Invariance of the resonance integral and σ–π weighting: the C=O bond of formaldehyde

PROBLEM

In an all-valence method with neglect of differential overlap (NDO), the valence orbitals are treated as orthonormal in the eigenvalue problem. The one-electron matrix element between an orbital μ on one atom and an orbital ν on another is the resonance integral β_μν. It is built by a rule from the overlap integral S_μν of the two orbitals. Turning the axes, or mixing the orbitals of one atom into hybrids, leaves the space spanned by the orbitals unchanged. A rule is called invariant under such a change if it describes the same operator before and after. This problem tests three rules on a model of the C=O bond of formaldehyde.

Data

The following are assumed parameters, so all numerical results belong to the model and not to the real molecule.

• Bond length: R = 1.2 Å.
• Slater exponents: ζ_C = 1.6/a₀ and ζ_O = 2.3/a₀, with the Bohr radius a₀ = 0.52918 Å.
• Orbital ionisation energies of carbon, counted positive: I_sC = 21 eV and I_pC = 12 eV.
• Orbital ionisation energies of oxygen: I_sO = 33 eV and I_pO = 15 eV.
• Bonding parameter of the C–O pair: β⁰ = −25 eV.
• Dimensionless factor of the C–O pair: b = 0.5.

The weight for π overlap is given as κ = 0.585, the value of the CNDO/S method.

Conventions

Carbon sits at the origin and oxygen at R e, where the unit vector e has the direction cosines (l, m, n). The molecule lies in the xy plane, so e = (cos θ, sin θ, 0). The reference orientation is θ = 0 and the turned orientation is θ = 30°. The hydrogen atoms carry no orbitals in this model.

Each of the two atoms carries four real, normalised Slater orbitals, in the order s, x, y, z:

χ_s = √(ζ⁵/(3π)) r exp(−ζr),   χ_x = √(ζ⁵/π) x exp(−ζr),

and likewise χ_y and χ_z. Coordinates are measured from the atom's own nucleus, and the axes on the two atoms are parallel. In the 4 × 4 matrices S and β, the row index belongs to carbon and the column index to oxygen.

The levels are the eigenvalues of the 8 × 8 matrix

H = [ −I_C , β ; βᵀ , −I_O ],   (1)

where the semicolon separates the two rows of blocks, I_C = diag(I_sC, I_pC, I_pC, I_pC), and I_O is formed in the same way.

The hybrid basis is defined in the reference orientation. It keeps the oxygen orbitals and the carbon χ_z, and replaces the other three carbon orbitals by the sp² hybrids

h₁ = χ_s/√3 + √(2/3) χ_x,
h₂ = χ_s/√3 − χ_x/√6 + χ_y/√2,
h₃ = χ_s/√3 − χ_x/√6 − χ_y/√2.

The hybrid h₁ points at oxygen.

The rules

Rule 1 (CNDO form): β_μν = β⁰ S_μν.

Rule 2 (MINDO/3 form): β_μν = −b (I_μ + I_ν) S_μν. The minus sign goes with positive I and b. A hybrid is assigned the mean of the I values of its components, weighted with the squared coefficients.

Rule 3 (CNDO/S form): as rule 1, but with the π overlaps multiplied by κ, where π means perpendicular to the bond.

Rule 3L (laboratory labels): as rule 1, but with the elements yy and zz multiplied by κ whatever the direction of the bond. It coincides with rule 3 at θ = 0.

Tasks

(a) State the condition for invariance, and find a quantity that detects a change in the levels.
(b) Calculate the overlaps in the reference and turned orientations.
(c) Test rule 1 under rotation and hybridisation.
(d) Do the same for rule 2.
(e) Derive the elements of rule 3 for any bond direction, and compare them with rule 3L.
(f) Compare the levels of H in these cases.

SOLUTION

(a) The condition for invariance

Let the new carbon orbitals be χ′_μ = Σ_α U_αμ χ_α, with U a real orthogonal matrix, and let V do the same for oxygen. Overlaps and matrix elements of an operator are linear in each of their two orbitals, so

S′ = UᵀSV,   β′ = UᵀβV.   (2)

The one-centre blocks are transformed as matrices throughout: I′_C = UᵀI_C U and I′_O = VᵀI_O V.

There is a second way to get resonance integrals in the new basis, which is to apply the rule afresh to S′. Call that result β″. The rule is invariant if β″ = β′. In that case the new H is an orthogonal transform of the old one and has the same eigenvalues.

Suppose a rule has the form β_μν = w_μν S_μν, and assigns the weights w″_μν in the new basis. Subtracting (2) gives

β″_μν − β′_μν = Σ_α Σ_γ U_αμ V_γν (w″_μν − w_αγ) S_αγ.   (3)

The rule is therefore invariant if every old pair of orbitals that contributes to a new pair has the same weight as that new pair.

To detect a change in the levels ε_k, define Q = Σ_μν β_μν² = tr(βᵀβ). The sum of the squared eigenvalues is the trace of H², so (1) gives

Σ_k ε_k² = tr(I_C²) + tr(I_O²) + 2Q.   (4)

The first two terms are unchanged by U and V. If applying a rule afresh changes Q, at least one level has moved.

(b) The overlaps

In the reference orientation the bond lies along x. Call χ_x the σ orbital, and χ_y and χ_z the π orbitals. The reflections y → −y and z → −z make every overlap of a π orbital vanish except that with its parallel partner on the other atom. Symmetry about the bond makes the two π overlaps equal. The overlap matrix in this bond frame is, row by row,

S⁰ = [ S_ss , S_sσ , 0 , 0 ; S_σs , S_σ , 0 , 0 ; 0 , 0 , S_π , 0 ; 0 , 0 , 0 , S_π ].   (5)

For the five integrals use the coordinates ξ = (r_C + r_O)/R ≥ 1 and η = (r_C − r_O)/R, which runs from −1 to 1, together with the angle φ about the bond. With ρ the distance from the axis and y = ρ cos φ,

r_C = (R/2)(ξ + η),   r_O = (R/2)(ξ − η),
x_C = (R/2)(ξη + 1),   x_O = (R/2)(ξη − 1),
ρ² = (R/2)²(ξ² − 1)(1 − η²),
volume element = (R/2)³(ξ² − η²) dξ dη dφ.

The two exponentials combine to exp(−qξ − tη). With R = 2.2677 a₀, the dimensionless constants are

q = (ζ_C + ζ_O)R/2 = 4.4220,
t = (ζ_C − ζ_O)R/2 = −0.79368,
N = (ζ_C ζ_O)^(5/2) (R/2)⁵ = 48.682.

Write ⟨f⟩ for the integral of f (ξ² − η²) exp(−qξ − tη) over ξ and η. The integral over φ gives 2π for the s and σ pairs, and π for the π pair, which contains cos²φ. Hence

S_ss = (2N/3) ⟨ξ² − η²⟩,
S_sσ = (2N/√3) ⟨(ξ + η)(ξη − 1)⟩,
S_σs = (2N/√3) ⟨(ξη + 1)(ξ − η)⟩,
S_σ = 2N ⟨ξ²η² − 1⟩,
S_π = N ⟨(ξ² − 1)(1 − η²)⟩.

Each term of these polynomials factorises into A_k = ∫ ξᵏ exp(−qξ) dξ, taken from 1 to ∞, and B_k = ∫ ηᵏ exp(−tη) dη, taken from −1 to 1. Integration by parts gives, for t ≠ 0,

A₀ = exp(−q)/q,   A_k = A₀ + (k/q) A_(k−1),
B₀ = 2 sinh(t)/t,   B_k = [(−1)ᵏ exp(t) − exp(−t) + k B_(k−1)]/t.

k | A_k | B_k
0 | 0.0027161 | 2.2167
1 | 0.0033304 | 0.56321
2 | 0.0042224 | 0.79746
3 | 0.0055808 | 0.34187
4 | 0.0077644 | 0.49373

Multiplying out the polynomials gives

S_ss = (2N/3)[A₄B₀ − 2A₂B₂ + A₀B₄] = 0.3835,
S_sσ = (2N/√3)[A₄B₁ − A₃(B₀ − B₂) − A₂(B₁ + B₃) + A₁(B₂ − B₄) + A₀B₃] = -0.3052,
S_σs = (2N/√3)[A₄B₁ + A₃(B₀ − B₂) − A₂(B₁ + B₃) − A₁(B₂ − B₄) + A₀B₃] = 0.4716,
S_σ = 2N[A₄B₂ − A₂(B₀ + B₄) + A₀B₂] = -0.3005,
S_π = N[A₄(B₀ − B₂) − A₂(B₀ − B₄) + A₀(B₂ − B₄)] = 0.2224.

The negative signs of S_sσ and S_σ belong to the convention of parallel axes, in which both σ orbitals point from carbon towards oxygen. Reversing the oxygen σ orbital would reverse both signs. All formulas below use parallel axes.

For a general bond direction, complete e to a right-handed orthonormal set e, f, g, and let T be the rotation matrix with these columns. The three p orbitals of an atom share one radial function, so they transform like the components of a vector: the σ orbital is l χ_x + m χ_y + n χ_z. The s orbital is unchanged. With W the block-diagonal matrix made of 1 and T, the overlap in the laboratory axes is S = W S⁰ Wᵀ. Turning the molecule is thus the change of basis (2) with U = V = Wᵀ.

The p–p block of S is S_σ eeᵀ + S_π (ffᵀ + ggᵀ). Since eeᵀ + ffᵀ + ggᵀ is the unit matrix, f and g drop out. For i, j = x, y, z,

S_sj = e_j S_sσ,   S_is = e_i S_σs,
S_ij = e_i e_j S_σ + (δ_ij − e_i e_j) S_π.   (6)

In the turned orientation l = 0.8660, m = 0.5000 and n = 0. Then S_xx = -0.1698, S_yy = 0.0917, S_xy = S_yx = -0.2265 and S_zz = S_π.

In the reference orientation the three rules give the following resonance integrals, in eV.

Pair | Rule 1 | Rule 2 | Rule 3
ss | -9.589 | -10.356 | -9.589
sσ | 7.630 | 5.493 | 7.630
σs | -11.789 | -10.610 | -11.789
σσ | 7.514 | 4.057 | 7.514
ππ | -5.561 | -3.003 | -3.253

(c) Rule 1

The weight β⁰ depends on the pair of atoms and is the same for all their orbitals. Every bracket in (3) vanishes, or in matrix form

β″ = β⁰ UᵀSV = Uᵀ(β⁰S)V = β′.

This holds for any orthogonal U and V, so rule 1 is invariant under both rotation and hybridisation.

As an example, the overlaps of the carbon hybrids with the oxygen s orbital are

S′(h₁, s) = S_ss/√3 + √(2/3) S_σs = 0.6065,
S′(h₂, s) = S′(h₃, s) = S_ss/√3 − S_σs/√6 = 0.0289.

Applying the rule afresh gives β″(h₁, s) = (−25 eV) × 0.6065 = -15.16 eV. Transforming the tabulated integrals gives β′(h₁, s) = β_ss/√3 + √(2/3) β_σs = -15.16 eV, the same value.

(d) Rule 2

Multiplying S by a diagonal matrix from the left scales its rows, and from the right its columns. In the basis of s and p orbitals, rule 2 therefore reads

β = −b (I_C S + S I_O).   (7)

A rotation mixes the p orbitals of an atom among themselves, and these share one value of I. Each contributing pair in (3) has the weight of the new pair, so rule 2 is invariant under rotation.

Hybridisation mixes orbitals with different I. Put Δ = I_sC − I_pC = 9.0 eV. Each hybrid has s weight 1/3, so the rule assigns it

I_h = (I_sC + 2I_pC)/3 = 15.0 eV.

This is the diagonal element of I′_C. The matrix I′_C also has elements between different hybrids. To find them, write I_C as I_pC times the unit matrix plus Δ times the projector on χ_s. The first part has no elements between orthogonal hybrids, and the second gives Δ × (1/√3) × (1/√3) = Δ/3.

Let D = diag(I_h, I_h, I_h, I_pC) be the diagonal part of I′_C. Transforming (7) and applying the rule afresh give, respectively,

β′ = −b (I′_C S′ + S′ I_O),   β″ = −b (D S′ + S′ I_O).

Their difference is b (I′_C − D) S′. For a hybrid h_i and an oxygen orbital ν this is

β″(h_i, ν) − β′(h_i, ν) = (bΔ/3) Σ_(j≠i) S′(h_j, ν).   (8)

For h₂ and the oxygen s orbital,

β′ = −b [(I_sC + I_sO) S_ss/√3 − (I_pC + I_sO) S_σs/√6] = -1.647 eV,
β″ = −b (I_h + I_sO) S′(h₂, s) = -0.694 eV.

The difference agrees with (8), which gives (1.5 eV) × (0.6065 + 0.0289) = 0.953 eV. Rule 2 is not invariant under hybridisation.

No other choice of a number I_h repairs this. The hybrid h₂ overlaps the oxygen χ_y through its own χ_y component alone, so agreement for that pair requires I_h = I_pC. With this choice, the pair of h₂ and the oxygen s orbital is left with the mismatch

β″ − β′ = bΔ S_ss/√3 = 0.996 eV.

The two pairs cannot both agree unless Δ = 0, given that b, S_ss and S_π are nonzero. To use rule 2 with hybrids, one must build β in the s, p basis and transform it, which is the same as keeping the whole matrix I′_C in (7).

The effect on the π levels can be found in closed form. On the space of the three hybrids D is a multiple of the unit matrix, so it keeps its form when transformed back to s and p orbitals. Applying the rule afresh thus amounts to using I_h for the carbon s, x and y orbitals in β, while the one-centre block returns to I_C. The two π integrals become

β_yy = −b (I_h + I_pO) S_π = -3.337 eV,
β_zz = −b (I_pC + I_pO) S_π = -3.003 eV.

By (5), the y orbitals form a 2 × 2 block of H, and so do the z orbitals. With β_π standing for β_yy or β_zz, the bonding level of such a block is

ε = −(I_pC + I_pO)/2 − √[(I_pO − I_pC)²/4 + β_π²].   (9)

This gives ε_y = -17.158 eV and ε_z = -16.857 eV. In the s, p basis both levels equal ε_z. The change of basis has split a degenerate pair of the model by 0.302 eV.

(e) Rule 3

In the bond frame the rule replaces S_π by κS_π in (5) and multiplies the matrix by β⁰:

β = β⁰ K⁰ S⁰,   K⁰ = diag(1, 1, κ, κ).

Invariance under rotation requires that the matrix in the laboratory axes be W (β⁰K⁰S⁰) Wᵀ. The steps that led to (6) apply with κS_π in place of S_π, and give

β_ss = β⁰ S_ss,   β_sj = β⁰ e_j S_sσ,   β_is = β⁰ e_i S_σs,
β_ij = β⁰ [e_i e_j S_σ + κ (δ_ij − e_i e_j) S_π].   (10)

In particular,

β_xx = β⁰ [l² S_σ + κ (1 − l²) S_π],
β_xy = β⁰ l m (S_σ − κ S_π).   (11)

Equation (10) is built from the vector e and the unit matrix. Under a further rotation G, e becomes Ge and eeᵀ becomes G eeᵀ Gᵀ, while the unit matrix is unchanged, so (10) is invariant under rotation. It is also the only rotation-invariant rule that agrees with rule 3 at θ = 0, because invariance fixed its value for every other direction. The weight has to be applied in the bond frame.

In the turned orientation, (11) gives

β_xx = (−25 eV) × [0.75 × (-0.3005) + 0.585 × 0.25 × 0.2224] = 4.822 eV,
β_xy = (−25 eV) × 0.4330 × (-0.3005 − 0.585 × 0.2224) = 4.662 eV.

Rule 3L weights the overlaps after they have been rotated. It gives β_xx = β⁰S_xx, β_xy = β⁰S_xy, β_yy = κβ⁰S_yy and β_zz = κβ⁰S_zz. The two prescriptions compare as follows, in eV.

Element | Rule 3 | Rule 3L
xx | 4.822 | 4.245
xy | 4.662 | 5.662
yy | -0.562 | -1.341
zz | -3.253 | -3.253

A rotation preserves the trace τ = β_xx + β_yy + β_zz of the p–p block. For rule 3, equation (10) and l² + m² + n² = 1 give

τ = β⁰ (S_σ + 2κS_π) = 1.007 eV

for every direction. For rule 3L, use S_xx + S_yy + S_zz = S_σ + 2S_π to write τ_L = β⁰ [κ (S_σ + 2S_π) + (1 − κ) S_xx]. Inserting S_xx from (6) and subtracting τ leaves

τ_L − τ = β⁰ (1 − κ)(1 − l²)(S_π − S_σ).   (12)

In the turned orientation this is -1.357 eV. Since S_π ≠ S_σ for this bond, rule 3L breaks the invariance whenever κ ≠ 1 and the bond is off the x axis. With the bond along y, it puts the weight κ on the σ overlap and leaves the in-plane π overlap unweighted.

Rule 3 can be carried into a hybrid basis by transforming the weight as a matrix. With K′ = UᵀK⁰U and UUᵀ equal to the unit matrix,

β⁰ K′S′ = β⁰ UᵀK⁰S⁰V = β′.

For the sp² hybrids, K′ has the diagonal elements 1, (1 + κ)/2, (1 + κ)/2 and κ. It also has the element (1 − κ)/2 between h₂ and h₃, which share the π orbital χ_y with opposite signs.

(f) The levels

For each case, β is built in the basis named, and H is formed with the one-centre blocks of that basis and diagonalised. In the table, ε₁ is the lowest level and E₄ is the sum of the four lowest levels.

Rule and basis | Q (eV²) | ε₁ (eV) | E₄ (eV)
1, reference | 407.4 | -43.187 | -103.409
1, turned | 407.4 | -43.187 | -103.409
1, hybrids | 407.4 | -43.187 | -103.409
2, reference | 284.5 | -42.377 | -96.081
2, turned | 284.5 | -42.377 | -96.081
2, hybrids with I_h | 274.3 | -41.891 | -95.774
3, reference | 366.8 | -43.187 | -99.054
3, turned | 366.8 | -43.187 | -99.054
3, hybrids with K′ | 366.8 | -43.187 | -99.054
3L, turned | 383.6 | -43.223 | -100.577

Two rows depart from their reference values. Rule 2 applied afresh to hybrids changes Q by -10.2 eV², and rule 3L changes it by 16.9 eV² when the molecule is turned. By (4), the levels have moved in both cases, although the bond length and all parameters are the same.

Under rules 1 and 3 the sum E₄ stays constant as the molecule is turned, while under rule 3L it starts from the value of rule 3 at θ = 0 and lies 1.52 eV below it at θ = 30°. The figure shows E₄ as the bond turns from the x axis to the y axis, with R = 1.2 Å, β⁰ = −25 eV and κ = 0.585 held fixed.

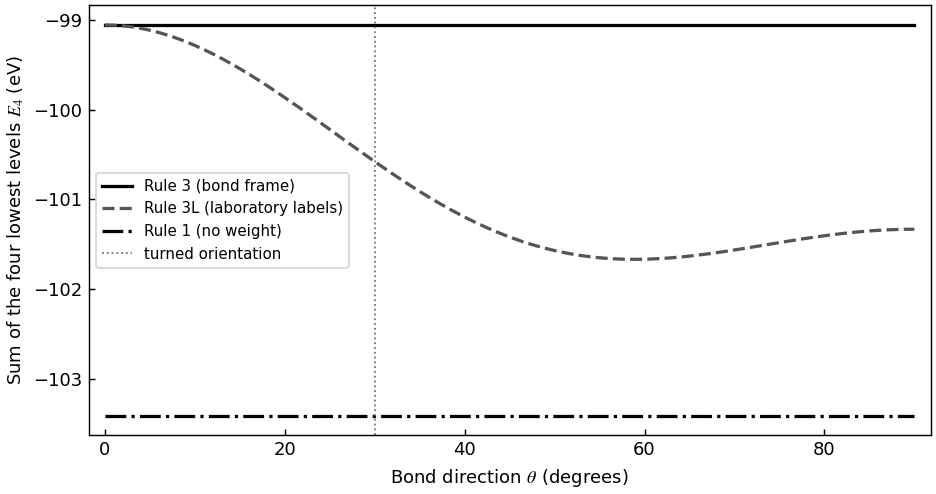

RESULT

The premises are real orbitals, orthogonal transformations within each atom, one radial function and one ionisation energy for the three p orbitals of an atom, parallel axes on the two atoms, and one-centre blocks that are transformed as matrices. Under them:

• β_μν = β⁰ S_μν is invariant under rotation and hybridisation.

• β_μν = −b (I_μ + I_ν) S_μν is invariant under rotation. For I_sC ≠ I_pC it is not invariant under hybridisation, and in the model sp² hybrids on carbon split the bonding π levels by 0.302 eV.

• A weight κ for π overlap is invariant under rotation if and only if it is applied in the bond frame, which gives (10) and (11). For the model C=O bond at θ = 30°, β_xx = 4.822 eV and β_xy = 4.662 eV.